Dear colleague,

In Hartree–Fock theory exchange lowers the bottom of the occupied band of a uniform electron gas twice as far as its top, so the band becomes wider. I derive this for you twice, first from total energies in momentum space and then from the one-electron equation in real space, and afterwards set out what each route assumes.

## Model and result

Take $N$ electrons of mass $m$ in a periodic three-dimensional box of volume $\Omega$, at zero temperature, on a rigid uniform background of $N$ positive charges. The kinetic energy is $\varepsilon_k=\hbar^2k^2/2m$, and the mean electrostatic potential is set to zero. Two electrons a distance $s$ apart have the energy $e^2/s$, where $e^2=q_e^2/(4\pi\epsilon_0\kappa)$, $q_e$ is the elementary charge and $\kappa$ is a constant relative permittivity. I multiply all Coulomb interactions by $\exp(-\mu s)$, let $\Omega\to\infty$ at fixed density $n=N/\Omega$, and then let $\mu\to0$.

The state is the Slater determinant in which each plane wave with $k<k_F$ is filled with both spins. Counting these states gives $n=k_F^3/3\pi^2$, and I write $E_F=\hbar^2k_F^2/2m$ for the Fermi energy without interaction. With the Bohr radius of the model, $a=\hbar^2/me^2$, the density parameter $r_s$ is defined by $4\pi(r_sa)^3/3=1/n$, so that

$$k_Fa=\left(\frac{9\pi}{4}\right)^{1/3}\frac{1}{r_s}.\tag{1}$$

The result to be proved is that the one-electron energy is $E(k)=\varepsilon_k+\Sigma_x(k)$, with the exchange self-energy

$$\Sigma_x(k)=-\frac{2e^2k_F}{\pi}F(x),\qquad F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|,\qquad x=\frac{k}{k_F},\tag{2}$$

and that the occupied band has the width $W=E_F+e^2k_F/\pi$.

## First route: the energy of removing an electron

The Fourier transform of the pair energy is

$$v(q)=\frac{4\pi e^2}{q}\int_0^\infty \exp(-\mu s)\sin(qs)\,ds=\frac{4\pi e^2}{q^2+\mu^2}.$$

For $N_e$ electrons, the $q=0$ part of their repulsion, their attraction to the background and the background's own energy add up to $v(0)[(N_e-N)^2-N_e]/2\Omega$. Going from $N_e=N$ to $N-1$ changes this sum by $v(0)/\Omega$, which vanishes as $\Omega\to\infty$ at fixed $\mu$. I therefore drop it and keep

$$H=\sum_{\mathbf k\sigma}\varepsilon_k\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}+\frac{1}{2\Omega}\sum_{\mathbf q\ne0}\sum_{\mathbf k\sigma,\mathbf k'\sigma'}v(q)\,c^\dagger_{\mathbf k+\mathbf q,\sigma}c^\dagger_{\mathbf k'-\mathbf q,\sigma'}c_{\mathbf k'\sigma'}c_{\mathbf k\sigma},$$

where $c^\dagger_{\mathbf k\sigma}$ creates an electron of wave vector $\mathbf k$ and spin $\sigma$.

Consider a determinant of plane waves with occupations $f_{\mathbf k\sigma}$ equal to 0 or 1. An interaction term contributes to its mean energy when the two creation operators refill the two states just emptied. For $\mathbf q\ne0$ this requires $\mathbf k+\mathbf q=\mathbf k'$ and $\sigma=\sigma'$. One anticommutation then turns the four operators into minus the product of two number operators, and the mean energy is

$$\mathcal E=\sum_{\mathbf k\sigma}\varepsilon_kf_{\mathbf k\sigma}-\frac{1}{2\Omega}\sum_\sigma\sum_{\mathbf k\ne\mathbf k'}v(|\mathbf k-\mathbf k'|)\,f_{\mathbf k\sigma}f_{\mathbf k'\sigma}.$$

I define $E(k)$ as the value of $\mathcal E$ with the state $\mathbf k\sigma$ filled minus its value with that state empty, all other occupations being held fixed. A given occupation appears twice in the double sum, once in each position, which cancels the factor $1/2$. The difference is $\varepsilon_k+\Sigma_x(k)$, where for $\Omega\to\infty$

$$\Sigma_x(k)=-\int_{k'<k_F}\frac{d^3k'}{(2\pi)^3}\,v(|\mathbf k-\mathbf k'|).\tag{3}$$

There is no spin factor, because the sum runs over electrons with the same spin as the one removed.

The singularity $1/q^2$ is integrable in three dimensions, so by monotone convergence I may set $\mu=0$ under the integral. With $u$ the cosine of the angle between $\mathbf k$ and $\mathbf k'$,

$$\Sigma_x(k)=-\frac{e^2}{\pi}\int_0^{k_F}k'^2\,dk'\int_{-1}^{1}\frac{du}{k^2+k'^2-2kk'u}.$$

The inner integral equals $(kk')^{-1}\ln|(k+k')/(k-k')|$. Putting $y=k'/k_F$ leaves

$$\Sigma_x(k)=-\frac{e^2k_F}{\pi x}\int_0^1y\ln\left|\frac{x+y}{x-y}\right|dy.$$

The derivative of the logarithm with respect to $y$ is $2x/(x^2-y^2)$, so the integrand has the antiderivative

$$G(y)=\frac{y^2-x^2}{2}\ln\left|\frac{x+y}{x-y}\right|+xy.$$

At $y=x$ the vanishing prefactor overcomes the logarithm and $G$ is continuous, so the same antiderivative serves inside and outside the Fermi sphere. Since $G(0)=0$ and $G(1)=2xF(x)$, equation (2) follows.

For $x\to0$ the logarithm in $F$ behaves as $2x$, which gives $F(0)=1$. For $x\to1$ the product $(1-x)\ln|1-x|$ tends to zero, which gives $F(1)=1/2$. The two ends of the occupied band are thus shifted by

$$\Sigma_x(0)=-\frac{2e^2k_F}{\pi},\qquad \Sigma_x(k_F)=-\frac{e^2k_F}{\pi},\tag{4}$$

and their separation grows from $E_F$ to $E_F+e^2k_F/\pi$.

## Second route: the eigenvalue of the Fock operator

This route uses neither $v(q)$ nor a difference of total energies. Making the energy of a determinant stationary with respect to its orthonormal orbitals gives the Hartree–Fock equation,

$$-\frac{\hbar^2}{2m}\nabla^2\psi(\mathbf r)+U(\mathbf r)\psi(\mathbf r)-\int d^3r'\,\frac{e^2\exp(-\mu|\mathbf r-\mathbf r'|)}{|\mathbf r-\mathbf r'|}\,\rho(\mathbf r,\mathbf r')\,\psi(\mathbf r')=E\,\psi(\mathbf r).$$

Here $U$ is the electrostatic energy of an electron in the field of the mean electron density and the background. The density matrix $\rho(\mathbf r,\mathbf r')=\sum_i\psi_i(\mathbf r)\psi_i^*(\mathbf r')$ sums over the occupied orbitals of one spin.

Filled plane waves have a uniform density that cancels the background, so $U=0$. Their density matrix depends on the distance $s=|\mathbf r-\mathbf r'|$. To write it I use the spherical Bessel functions

$$j_0(z)=\frac{\sin z}{z},\qquad j_1(z)=\frac{\sin z-z\cos z}{z^2}=-j_0'(z).$$

The average of $\exp(i\mathbf p\cdot\mathbf s)$ over directions is $j_0(ps)$, and therefore

$$\rho(s)=\frac{1}{2\pi^2}\int_0^{k_F}p^2j_0(ps)\,dp=\frac{k_F^3}{2\pi^2}\,\frac{j_1(z)}{z},\qquad z=k_Fs.$$

Because $j_1(z)/z\to1/3$ at the origin, $\rho(0)=n/2$, the density of one spin.

The exchange term is now a convolution. Acting on $\exp(i\mathbf k\cdot\mathbf r)$ it returns the same wave multiplied by a number, so the plane waves solve the equation self-consistently, and that number is $\Sigma_x(k)$. Averaging over the directions of $\mathbf r-\mathbf r'$ gives

$$\Sigma_x(k)=-4\pi e^2\int_0^\infty s\,\rho(s)\,j_0(ks)\exp(-\mu s)\,ds.$$

By Abel's theorem the limit $\mu\to0$ equals the undamped integral provided that this converges, as the evaluation below shows it does. Hence

$$\Sigma_x(k)=-\frac{2e^2k_F}{\pi}J(x),\qquad J(x)=\int_0^\infty j_1(z)\,j_0(xz)\,dz.\tag{5}$$

At the two ends of the band the integrand is a total derivative:

$$J(0)=\Big[-j_0\Big]_0^\infty=1,\qquad J(1)=\Big[-\tfrac12j_0^2\Big]_0^\infty=\frac12.$$

You thus recover both shifts in (4), and with them the widening, before any logarithm has appeared.

For the remaining values of $x>0$, set $A(z)=(\sin z-z\cos z)\sin xz$, so that $xJ=\int_0^\infty A\,z^{-3}dz$. The ratio $A/z^2$ vanishes at both limits, and

$$A'(z)=z\sin z\sin xz+x(\sin z-z\cos z)\cos xz.$$

One integration by parts gives

$$xJ=\frac12\int_0^\infty\frac{A'}{z^2}\,dz=\frac S2+\frac x2\int_0^\infty j_1(z)\cos xz\,dz,\qquad S=\int_0^\infty\frac{\sin z\sin xz}{z}\,dz.$$

A second integration by parts, with $j_1=-j_0'$, turns the integral containing $j_1$ into $1-xS$. Therefore

$$J(x)=\frac12+\frac{1-x^2}{2x}\,S.$$

To find $S$, write $2\sin z\sin xz=\cos b_-z-\cos b_+z$ with $b_\pm=|1\pm x|$, both positive for $x\ne1$. Start the integral at a small $\delta$ and rescale the variable in each term. The two tails cancel and leave

$$2S=\lim_{\delta\to0}\int_{b_-\delta}^{b_+\delta}\frac{\cos t}{t}\,dt=\ln\left|\frac{1+x}{1-x}\right|.$$

So $J(x)=F(x)$, and (5) is the result (2).

## The width of the occupied band

The separation of the two ends is the bandwidth if $E(k)$ rises monotonically between them. For $0<x<1$ the logarithm in $F$ exceeds $2x$, so

$$F'(x)=\frac{1}{2x}-\frac{1+x^2}{4x^2}\ln\frac{1+x}{1-x}<-\frac x2<0.$$

Both $\varepsilon_k$ and $\Sigma_x(k)$ therefore rise across the occupied band. The widening is $\Delta=e^2k_F/\pi$, and $\Delta/E_F=2/(\pi k_Fa)$. With (1),

$$W=E_F+\frac{e^2k_F}{\pi}=E_F\,(1+c\,r_s),\qquad c=\frac2\pi\left(\frac{4}{9\pi}\right)^{1/3},\tag{6}$$

where $c$ = 0.332.

The widened band is not a parabola. Near its bottom $F=1-x^2/3+O(x^4)$, so a parabola matched to the curvature there and continued to $k_F$ would give you the width $E_F+2\Delta/3$, short of $W$ by $\Delta/3$. At the top, $F'$ and with it the slope $dE/dk$ diverge logarithmically, while the energy stays finite.

I evaluate (4) and (6) for two model systems. The first is a metal with the free-electron mass $m_e$, $\kappa=1$ and $r_s$ = 4, all assumed. The second is a degenerately doped semiconductor contact layer with one isotropic parabolic valley and its donors smeared into the background. For it I assume $m/m_e$ = 0.1, $\kappa$ = 10 and an electron density of 10¹⁹ cm⁻³. The entries are properties of these models.

| Quantity | Model metal | Model semiconductor |
|---|---|---|
| $r_s$ | 4 | 0.544 |
| $k_F$ (nm⁻¹) | 9.07 | 0.667 |
| $E_F$ (eV) | 3.13 | 0.169 |
| $\Sigma_x(0)$ (eV) | −8.31 | −0.0611 |
| $\Sigma_x(k_F)$ (eV) | −4.16 | −0.0305 |
| $W$ (eV) | 7.29 | 0.200 |
| $W/E_F$ | 2.33 | 1.18 |

Exchange more than doubles the width in the model metal and adds less than a quarter in the model semiconductor, whose $r_s$ is smaller.

The wave number $k$ runs in the figure from the bottom of the band to just beyond $k_F$, for the model metal with $r_s$ = 4, and each energy is measured from the bottom of its own band. At $k_F$ the band without interaction reaches $E_F$ = 3.13 eV, whereas the Hartree–Fock band given by (2) reaches $W$ = 7.29 eV. You can see it steepen near $k_F$ and pull away from the parabola matched at its bottom, which falls short of $W$ by $\Delta/3$ = 1.39 eV.

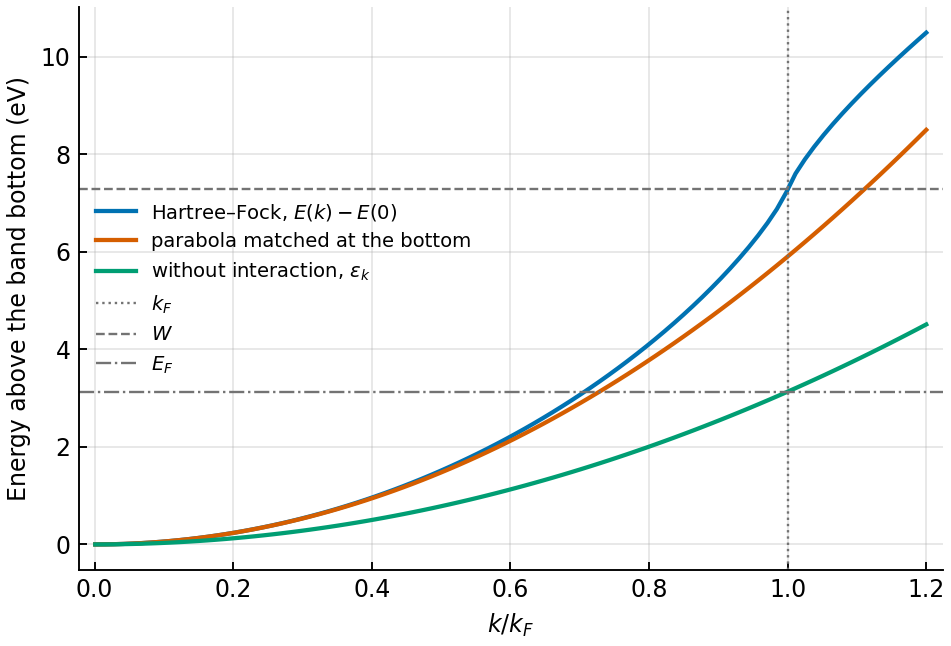

## What each route assumes

**Both routes** take a single parabolic band in three dimensions, a rigid uniform background, an instantaneous Coulomb interaction, zero temperature and equal filling of the two spins. Both take the infinite volume before removing the damping. Both describe the gas by one determinant with a filled Fermi sphere; this choice of state is a premise of each.

**The first route** assumes in addition that the gas left behind is again a plane-wave determinant, with every other occupation unchanged. This premise gives $E(k)$ its meaning for your spectra. If a photon of energy $\hbar\omega$ ejects the electron and leaves that determinant, energy conservation gives the outgoing electron the energy $\hbar\omega+E(k)$. Provided that $\hbar\omega$ is large enough to eject an electron from the bottom of the band, the outgoing energies allowed by energy conservation at that $\omega$ span $W$, whatever the zero of energy. The route does not need the plane waves to solve a self-consistent equation, since it uses them to form mean values of $H$.

**The second route** assumes the stationarity condition and defines $E(k)$ as its eigenvalue, with no reference to a final state. It takes a translation-invariant density matrix and verifies that this reproduces itself. Its three-dimensional integrand oscillates with an amplitude falling as $s^{-3}$ and is not absolutely integrable without damping, so the factor $\exp(-\mu s)$ is what defines the integral. That this eigenvalue equals the removal energy of the first route at fixed orbitals is Koopmans' theorem, here confirmed by computing the two separately.

The first route also shows that the sign of the effect survives a change of interaction. Let $v(q)$ be any bounded, strictly decreasing function of $q$, such as the screened form $4\pi e^2/(q^2+\mu^2)$ with $\mu$ kept finite. By (3), $-\Sigma_x(k)$ is proportional to the integral of $v$ over a ball of radius $k_F$ centred at $\mathbf q=\mathbf k$. Compare the balls for $k=0$ and $k=k_F$. Their common part cancels in the difference, and the two remainders have equal volume. The remainder of the first lies at $q<k_F$ and that of the second at $q>k_F$, where $v$ is smaller. Hence $\Sigma_x(k_F)>\Sigma_x(0)$, and the width exceeds $E_F$.

Suppose, as a made-up reading, that you found a width of 2.6 eV at the density of the model metal. That is 0.830 times $E_F$, whereas (6) gives 2.33 times $E_F$. Because the reading lies below $E_F$, no choice of the screening constant $\mu$ would reproduce it. With the density fixed and an interaction of this kind, it would require you to give up at least one of the other premises, such as the parabolic band of mass $m$, the uniform background, or the single determinant for the states before and after removal.